# Velocity decline caused by hot-phonon build-up

Electrons in a two-dimensional channel gain energy from the field and pass it to optical phonons. When those phonons live long enough, their occupation rises. Emission and absorption then both become more frequent, and each event costs the electrons their drift momentum, while the net energy passed on per pair of events does not grow. The drift velocity therefore falls as the field, the sheet density or the phonon lifetime rises. The derivation uses three steady-state balances: electron momentum, electron energy and phonon number.

## Symbols and conventions

- $q>0$ is the elementary charge, $F>0$ the magnitude of the in-plane field, and $v>0$ the drift speed along the electric force on the electrons.
- $n_s$ is the number of electrons per area, both spins included, and $m$ is their effective mass in a parabolic band.
- $\hbar\omega$ is the energy of one optical phonon. All coupled modes have this energy.
- $M$ is the number of coupled phonon modes per area. $N$ is the mean occupation of one such mode, and $N_0$ is its value in equilibrium with the lattice.
- $t_{ph}$ is the phonon lifetime, defined as the time constant with which the excess $N-N_0$ decays.

The mode count has a simple geometric meaning. A single branch of two-dimensional modes has $1/(2\pi)^2$ modes per unit area of channel and per unit area of the wavevector plane. If the coupled modes fill a disc of radius $Q$, then

$$M=\int_0^Q \frac{2\pi k\,dk}{(2\pi)^2}=\frac{Q^2}{4\pi}.$$

## Premises

1. **One loss channel.** The electrons exchange momentum and energy with the field and with the $M$ coupled modes, and with nothing else.
2. **Equal occupation.** All coupled modes share the same $N$, whatever the direction of their wavevector.
3. **Equal weights.** Averaged over the electrons, the emission rate per electron is $(N+1)W$ and the absorption rate is $NW$, with the same factor $W$. This factor depends on the electron distribution, so it is an unknown to be found from the balances.
4. **Randomising events.** The mean velocity of electrons about to undergo an event is $v$, and their mean velocity just after it is zero. This holds for emission and absorption alike.
5. **Fixed parameters.** $m$, $\omega$, $M$, $t_{ph}$ and $N_0$ do not depend on $F$ or $n_s$.
6. **Steady state.** All averages are constant in time.

## Step 1: momentum balance

The field adds momentum $qF\,dt$ to each electron in a time $dt$. In the same time an electron undergoes an event with probability $[(N+1)W+NW]\,dt=(2N+1)W\,dt$. By premise 4 each event removes $mv$ on average. Hence

$$\frac{d(mv)}{dt}=qF-(2N+1)W\,mv .$$

In steady state the left side vanishes:

$$qF=(2N+1)W\,mv. \tag{1}$$

A second route gives the same result when the events form a Poisson process of rate $\Gamma=(2N+1)W$. The time $s$ since the last event then has probability density $\Gamma e^{-\Gamma s}$, and the mean velocity gained since that event is $qFs/m$. Therefore

$$v=\int_0^\infty \frac{qF}{m}\,s\,\Gamma e^{-\Gamma s}\,ds=\frac{qF}{m\Gamma},$$

which is equation (1).

## Step 2: energy balance

The field delivers the power $qFv$ to each electron. An emission removes $\hbar\omega$ and an absorption returns $\hbar\omega$. The net loss is

$$\hbar\omega\,[(N+1)W-NW]=\hbar\omega W .$$

The terms proportional to $N$ cancel. Steady state requires

$$qFv=\hbar\omega W,\qquad\text{so}\qquad W=\frac{qFv}{\hbar\omega}. \tag{2}$$

Here $W$ is the net number of phonons that one electron creates per unit time.

## Step 3: velocity at a given occupation

Insert (2) into (1):

$$qF=(2N+1)\,\frac{qFv}{\hbar\omega}\,mv .$$

Since $qF>0$, it can be divided out:

$$mv^2(1+2N)=\hbar\omega. \tag{3}$$

The field has dropped out of this relation. It can affect $v$ through $N$ alone. The factor $1+2N$ is the ratio of all events to net emissions: for each quantum finally handed over, an electron is randomised $1+2N$ times on average.

## Step 4: phonon balance

Per area, the electrons create $n_sW$ phonons per unit time, net of absorption. The coupled modes lose $M(N-N_0)/t_{ph}$ phonons per unit time by decay. Thus

$$M\frac{dN}{dt}=n_sW-\frac{M(N-N_0)}{t_{ph}} .$$

In steady state, with $W$ from (2),

$$N=N_0+\frac{t_{ph}n_sW}{M}=N_0+\frac{t_{ph}\,n_s\,qFv}{\hbar\omega M}. \tag{4}$$

The excess occupation is the areal Joule power $n_sqFv$, multiplied by the lifetime and divided by the quantum energy and the number of modes that share it.

## Step 5: the velocity equation

Equations (3) and (4) combine to

$$\boxed{\,mv^2\left(1+2N_0+\frac{2t_{ph}n_sqFv}{\hbar\omega M}\right)=\hbar\omega\,} \tag{5}$$

For $v>0$ the left side increases continuously from zero without bound. Equation (5) therefore has exactly one positive solution.

## Step 6: scaled form and closed solution

Without build-up, $t_{ph}\to0$, equation (5) gives

$$v_0=\sqrt{\frac{\hbar\omega}{m(1+2N_0)}} .$$

Define the scaled velocity $u=v/v_0$ and the build-up parameter

$$B=\frac{2t_{ph}n_sqFv_0}{\hbar\omega M(1+2N_0)} .$$

Dividing (5) by $\hbar\omega$ then yields

$$u^2(1+Bu)=1. \tag{6}$$

With $y=1/u$ this becomes

$$y^3-y=B. \tag{7}$$

Set $y=\tfrac{2}{\sqrt3}\cosh\theta$ and use $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$:

$$y^3-y=\frac{2}{3\sqrt3}\cosh 3\theta .$$

A real $\theta$ exists when $B\ge 2/(3\sqrt3)$. In that range

$$v=\frac{\sqrt3\,v_0}{2\cosh\!\left[\tfrac13\operatorname{arcosh}\!\left(\tfrac{3\sqrt3}{2}B\right)\right]}. \tag{8}$$

## Step 7: how fast the velocity declines

By premise 5, $B$ is proportional to each of $F$, $n_s$ and $t_{ph}$. One logarithmic slope therefore describes the response to all three. Differentiate the logarithm of (6), $2\ln u+\ln(1+Bu)=0$, with respect to $\ln B$, and write $S=d\ln u/d\ln B$:

$$2S+\frac{Bu\,(1+S)}{1+Bu}=0 .$$

Solving for $S$ gives

$$S=\frac{d\ln v}{d\ln F}=\frac{d\ln v}{d\ln n_s}=\frac{d\ln v}{d\ln t_{ph}}=-\frac{Bu}{2+3Bu}. \tag{9}$$

In each derivative the other two quantities are held fixed. Since $Bu>0$, the slope lies between $-1/3$ and $0$, so the velocity declines for every $B>0$.

The sheet current density $J=qn_sv$ has the slope $d\ln J/d\ln n_s=1+S>2/3$. At fixed field, adding electrons still raises the current, but less than proportionally.

## Step 8: strong build-up limit

From (7), $y^3=B+y>B$, so $y\to\infty$ as $B\to\infty$. Then

$$Bu^3=\frac{y^3-y}{y^3}=1-\frac1{y^2}\to1 .$$

The leading behaviour is $u\simeq B^{-1/3}$. To restore the units, drop $1+2N_0$ against the build-up term in (5):

$$\boxed{\,v_{s}=\left(\frac{\hbar^2\omega^2M}{2m\,t_{ph}\,n_s\,qF}\right)^{1/3}\,} \tag{10}$$

The equilibrium occupation has disappeared, and the slope (9) has reached $-1/3$. Because $Bu^3=1-u^2$ holds at any $B$, the full solution and the limit are linked by

$$v=v_s\,(1-u^2)^{1/3}. \tag{11}$$

Since $0<u<1$, the limiting formula lies above the full solution at every finite $B$.

## What the equal-weights premise does

Premise 3 can be relaxed to show which way it acts. Let the emission rate be $r(N+1)W$ with $0<r\le1$, and keep the absorption rate $NW$. The two electron balances become

$$qF=mvW[r(N+1)+N],\qquad qFv=\hbar\omega W[r(N+1)-N].$$

Eliminating $W$ gives

$$mv^2\,G=\hbar\omega,\qquad G=\frac{r(N+1)+N}{r(N+1)-N}. \tag{12}$$

Net emission requires a positive denominator. Equation (4) is unchanged when written in terms of $v$, because the net emission rate is still $qFv/(\hbar\omega)$. The derivative at fixed $N$ is

$$\frac{\partial G}{\partial r}=-\frac{2N(N+1)}{[r(N+1)-N]^2}<0 .$$

At $r=1$, $G=1+2N$. For $r<1$, $G$ is larger. A solution $v_r$ of (12) with $r<1$ therefore satisfies $mv_r^2(1+2N)<\hbar\omega$, with $N$ taken from (4) at $v_r$. The left side of (5) is then below $\hbar\omega$ at $v_r$. Because that left side increases with $v$, $v_r$ is smaller than the solution of (5). Within this family, equal weights give the highest velocity.

The same extension explains the low-field end. In thermal equilibrium there is no net exchange, so $r(N_0+1)=N_0$ and $r=N_0/(N_0+1)<1$. Equal weights are thus a hot-electron premise. Accordingly, (5) tends to $v_0$ for $F\to0$ and does not describe the ohmic regime, where $v$ is proportional to $F$.

## Numerical illustration

Take a model channel of the AlGaN/GaN kind with a sheet density of 10¹³ cm⁻², a field of 50 kV/cm, a phonon lifetime of 0.3 ps and a lattice temperature of 300 K. Three further parameters are assumed: a phonon energy of 90 meV, an effective mass of 0.2 free-electron masses, and 2 × 10¹³ coupled modes per cm². For a single branch filling a disc, this mode count corresponds to $Q=\sqrt{4\pi M}$ = 1.59 nm⁻¹.

The equilibrium occupation follows from the Bose–Einstein distribution at lattice temperature $T$:

$$N_0=\frac{1}{e^{\hbar\omega/(k_BT)}-1}.$$

The formulas are then evaluated in order.

| Quantity | Source | Value |
|---|---|---|
| Equilibrium occupation $N_0$ | Bose–Einstein | 0.0317 |
| Velocity without build-up $v_0$ | Step 6 | 2.73 × 10⁷ cm/s |
| Build-up parameter $B$ | Step 6 | 4.28 |
| Scaled velocity $u$ | (8) | 0.547 |
| Drift velocity $v$ | (8) | 1.49 × 10⁷ cm/s |
| Hot-phonon occupation $N$ | (4) | 1.28 |
| Net emission rate per electron $W$ | (2) | 8.29 ps⁻¹ |
| Logarithmic slope $S$ | (9) | −0.259 |
| Strong build-up velocity $v_s$ | (10) | 1.68 × 10⁷ cm/s |

Build-up lowers the model's velocity by 45.3 percent relative to $v_0$. The strong build-up formula lies 12.6 percent above the full solution, in the direction required by (11).

The phonon lifetime $t_{ph}$ is varied in the figure, with the field held at 50 kV/cm, the sheet density at 10¹³ cm⁻² and the other parameters of the model channel unchanged. The full solution lies below both $v_0$ and $v_s$, and as the lifetime grows it falls away from $v_0$ and approaches the straight line of the strong build-up limit.

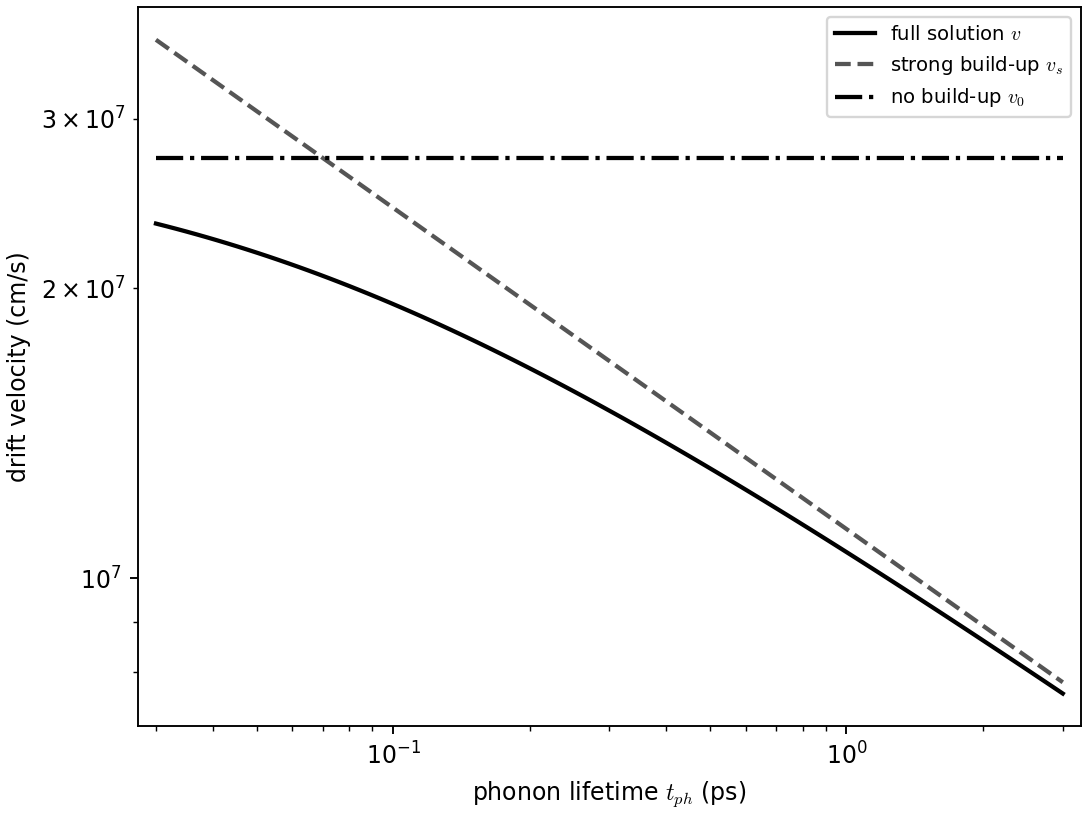

As a check by substitution, the tabulated occupation gives $1+2N$ = 3.55, and $mv^2$ is 25.3 meV. Their product is 90 meV, the phonon energy demanded by (3). These velocities belong to the model channel, since they rest on the assumed phonon energy, mass and mode count.